# Weakest-cell retention in a large lognormal array

## Statement

Let an array have $N\ge 2$ cells with retention times $t_1,\dots,t_N$, and let its retention time be that of its weakest cell, $t_{\min}=\min_i t_i$.

**Premises.**

1. The $t_i$ are independent and identically distributed.
2. Each $\ln t_i$ is normal with mean $m$ and standard deviation $s>0$. Times inside logarithms are divided by a fixed reference time, so $m$ is the logarithm of the median retention time $t_{\rm med}$.
3. The parameters $m$ and $s$ stay fixed as $N\to\infty$, and each cell keeps its retention time during the period considered.

Define

$$a=\sqrt{2\ln N},\qquad d=\tfrac12\left(\ln\ln N+\ln 4\pi\right),\qquad b=a-\frac{d}{a}.$$

**Result.** The typical minimum $t_*$ is given by

$$\ln t_*=m-s\,b=m-s\left[a-\frac{\ln\ln N+\ln 4\pi}{2a}\right],$$

and the fluctuations about it have scale $s/a$: for every fixed real $x$,

$$P\!\left(\ln t_{\min}>\ln t_*-\frac{s}{a}\,x\right)\;\longrightarrow\;\exp\!\left(-e^{-x}\right)\qquad(N\to\infty).$$

Equivalently, $G_N=(a/s)(\ln t_*-\ln t_{\min})$ converges in distribution to a standard Gumbel variable $G$, with $P(G\le x)=\exp(-e^{-x})$. The minus sign in front of $x$ means that the long upper tail of $G$ points towards short retention times.

The word "typical" has a definite meaning here. The density of $G$ is $\exp(-x-e^{-x})$, whose logarithm has derivative $-1+e^{-x}$. It therefore peaks at $x=0$, so $\ln t_*$ is the mode of the limiting form for $\ln t_{\min}$. The limiting probability that all cells outlast $t_*$ is $e^{-1}$.

## Proof

### Step 1: reduction to a normal maximum

Write $\ln t_i=m-sZ_i$. By the symmetry of the normal law, the $Z_i$ are independent standard normal variables. Since $s>0$, the smallest $t_i$ belongs to the largest $Z_i$:

$$\ln t_{\min}=m-sM_N,\qquad M_N=\max_i Z_i.$$

With the density $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ and the upper tail $Q(u)=\int_u^\infty\varphi(z)\,dz$, independence gives

$$P(M_N<u)=[1-Q(u)]^N .$$

It remains to find levels $u$ at which $NQ(u)$ has a finite, positive limit.

### Step 2: bounds on the normal tail

For $u>0$,

$$\frac{u}{1+u^2}\,\varphi(u)<Q(u)<\frac{\varphi(u)}{u}.$$

The upper bound follows from $z/u>1$ for $z>u$:

$$Q(u)<\int_u^\infty\frac{z}{u}\,\varphi(z)\,dz=\frac{\varphi(u)}{u}.$$

For the lower bound, put $h(u)=Q(u)-u\varphi(u)/(1+u^2)$. With $\varphi'=-u\varphi$,

$$h'(u)=-\varphi\left[1+\frac{1-u^2}{(1+u^2)^2}-\frac{u^2}{1+u^2}\right]=-\frac{2\varphi(u)}{(1+u^2)^2}<0 .$$

Since $h$ decreases and tends to zero as $u\to\infty$, it is positive. The two bounds together give $uQ(u)/\varphi(u)\to1$ as $u\to\infty$.

### Step 3: origin of the centring

The condition $N\varphi(u)/u=1$ reads

$$\frac{u^2}{2}+\ln u+\frac12\ln 2\pi=\ln N=\frac{a^2}{2}.$$

Insert $u=a+\delta$ and keep the terms $a\delta$, $\ln a$ and $\frac12\ln2\pi$. This gives

$$\delta=-\frac{\ln a^2+\ln 2\pi}{2a}=-\frac{\ln\ln N+\ln4\pi}{2a}=-\frac da,$$

because $a^2=2\ln N$. The resulting trial level is $b=a-d/a$. Step 4 proves that the terms left out here do not affect the limit.

### Step 4: the expected number of cells beyond the level

Fix $x$ and set

$$u_N=b+\frac xa=a+\frac{x-d}{a}.$$

Squaring gives, without approximation,

$$\frac{u_N^2}{2}=\ln N+x-d+\frac{(x-d)^2}{2a^2}.$$

The definition of $d$ gives $e^d=\sqrt{4\pi\ln N}=\sqrt{2\pi}\,a$. Hence

$$N\varphi(u_N)=a\,e^{-x}\exp\!\left[-\frac{(x-d)^2}{2a^2}\right].$$

As $N\to\infty$, $d$ grows as $\frac12\ln\ln N$ while $a$ grows as $\sqrt{2\ln N}$, so $d/a\to0$. Therefore $(x-d)^2/(2a^2)\to0$, $u_N/a\to1$ and $u_N\to\infty$. Using Step 2,

$$NQ(u_N)=\frac{u_NQ(u_N)}{\varphi(u_N)}\;\frac{a}{u_N}\;e^{-x}\exp\!\left[-\frac{(x-d)^2}{2a^2}\right]\longrightarrow e^{-x}.$$

### Step 5: the limiting law

Since $NQ(u_N)$ has a finite limit, $Q(u_N)\to0$. From $\ln(1-q)/q\to-1$ as $q\to0$,

$$N\ln[1-Q(u_N)]\longrightarrow-e^{-x},\qquad P(M_N<u_N)\longrightarrow\exp(-e^{-x}).$$

By Step 1, the event $M_N<b+x/a$ is the event $\ln t_{\min}>m-sb-(s/a)x$. This is the stated result. $\blacksquare$

## Consequences

**Time at a required pass probability.** Let $p$, with $0<p<1$, be the required probability that all cells outlast a time $t_p$. Equating the limiting form to $p$ gives $e^{-x}=-\ln p$, hence

$$t_p\simeq t_*\,(-\ln p)^{s/a}.$$

The finite-$N$ law of Step 1 gives instead

$$t_p=t_{\rm med}\,e^{-su_p},\qquad [1-Q(u_p)]^N=p .$$

**Spread.** If $Y$ is exponentially distributed with unit mean, then $P(-\ln Y\le x)=P(Y\ge e^{-x})=\exp(-e^{-x})$, so $G$ has the law of $-\ln Y$. For $\theta<1$,

$$E\,e^{\theta G}=\int_0^\infty y^{-\theta}e^{-y}\,dy=\Gamma(1-\theta).$$

The first two derivatives of $\ln\Gamma(1-\theta)$ at $\theta=0$ give the mean $\gamma$ (Euler's constant) and the variance $\pi^2/6$. The limiting form for $\ln t_{\min}$ thus has mean $\ln t_*-\gamma s/a$ and standard deviation $\pi s/(\sqrt6\,a)$.

**Role of the logarithmic correction.** Replacing $b$ by $a$ would lower the predicted $\ln t_*$ by $sd/a$, which is $d$ times the fluctuation scale. Since $d\to\infty$, the correction is needed for the limiting law.

## Numerical illustration: a 1 Mbit embedded DRAM macro

Take 1 Mbit as $2^{20}$ bits with one cell per bit, so $N=$ 1048576, and take $s=$ 0.5. The median retention time is an assumed model parameter, $t_{\rm med}=$ 1 ms. The macro passes when all its cells outlast the chosen time.

The constants are

- $a=$ 5.266
- $d=$ 2.580
- $b=$ 4.776

The typical minimum is therefore

$$t_*=t_{\rm med}\,e^{-sb},$$

which equals 91.8 µs, or 0.0918 of the median. This ratio does not depend on the assumed median. The fluctuation scale is $s/a=$ 0.0950, and the standard deviation of the limiting form for $\ln t_{\min}$ is 0.122.

The table compares the limiting form with the finite-$N$ law, whose level $u_p$ is found numerically.

| Pass probability $p$ | $t_p$, limiting form (µs) | $t_p$, finite-$N$ law (µs) |
|---|---:|---:|
| $e^{-1}$ | 91.8 | 92.4 |
| $1/2$ | 88.7 | 89.1 |
| 0.99 | 59.3 | 60.2 |

In all three rows the limiting form gives the shorter time. At the pass probability 0.99, the finite-$N$ time is longer by 1.5 percent. For this model macro, a hold time of 59.3 µs therefore meets the required pass probability.

Step 3, the origin of the centring, is illustrated by plotting the typical minimum $t_*$ against the number of cells $N$, with $s=$ 0.5 and $t_{\rm med}=$ 1 ms held fixed. Over the whole range shown, $t_*$ stays close to the finite-$N$ time at $p=e^{-1}$, whereas replacing $b$ by $a$ gives a clearly shorter time.

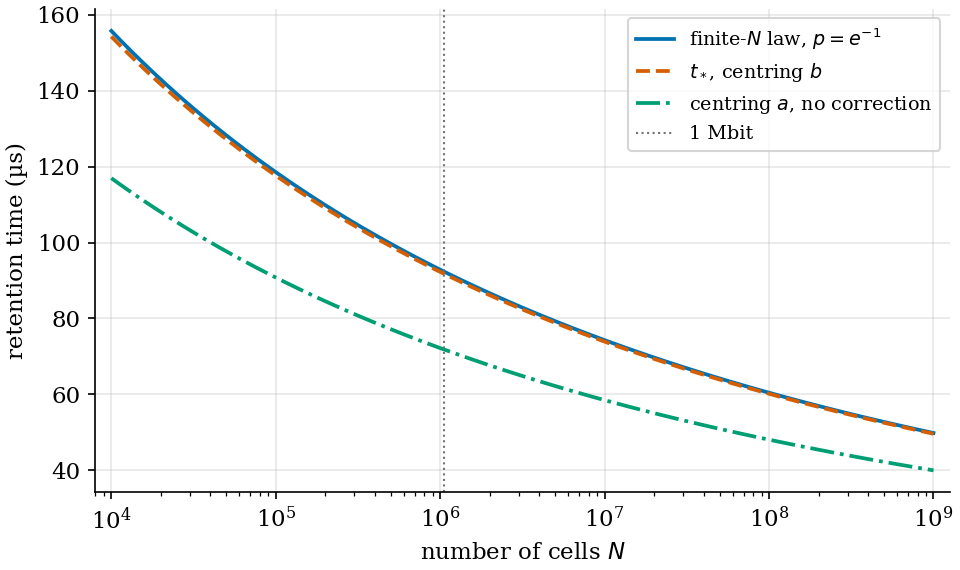

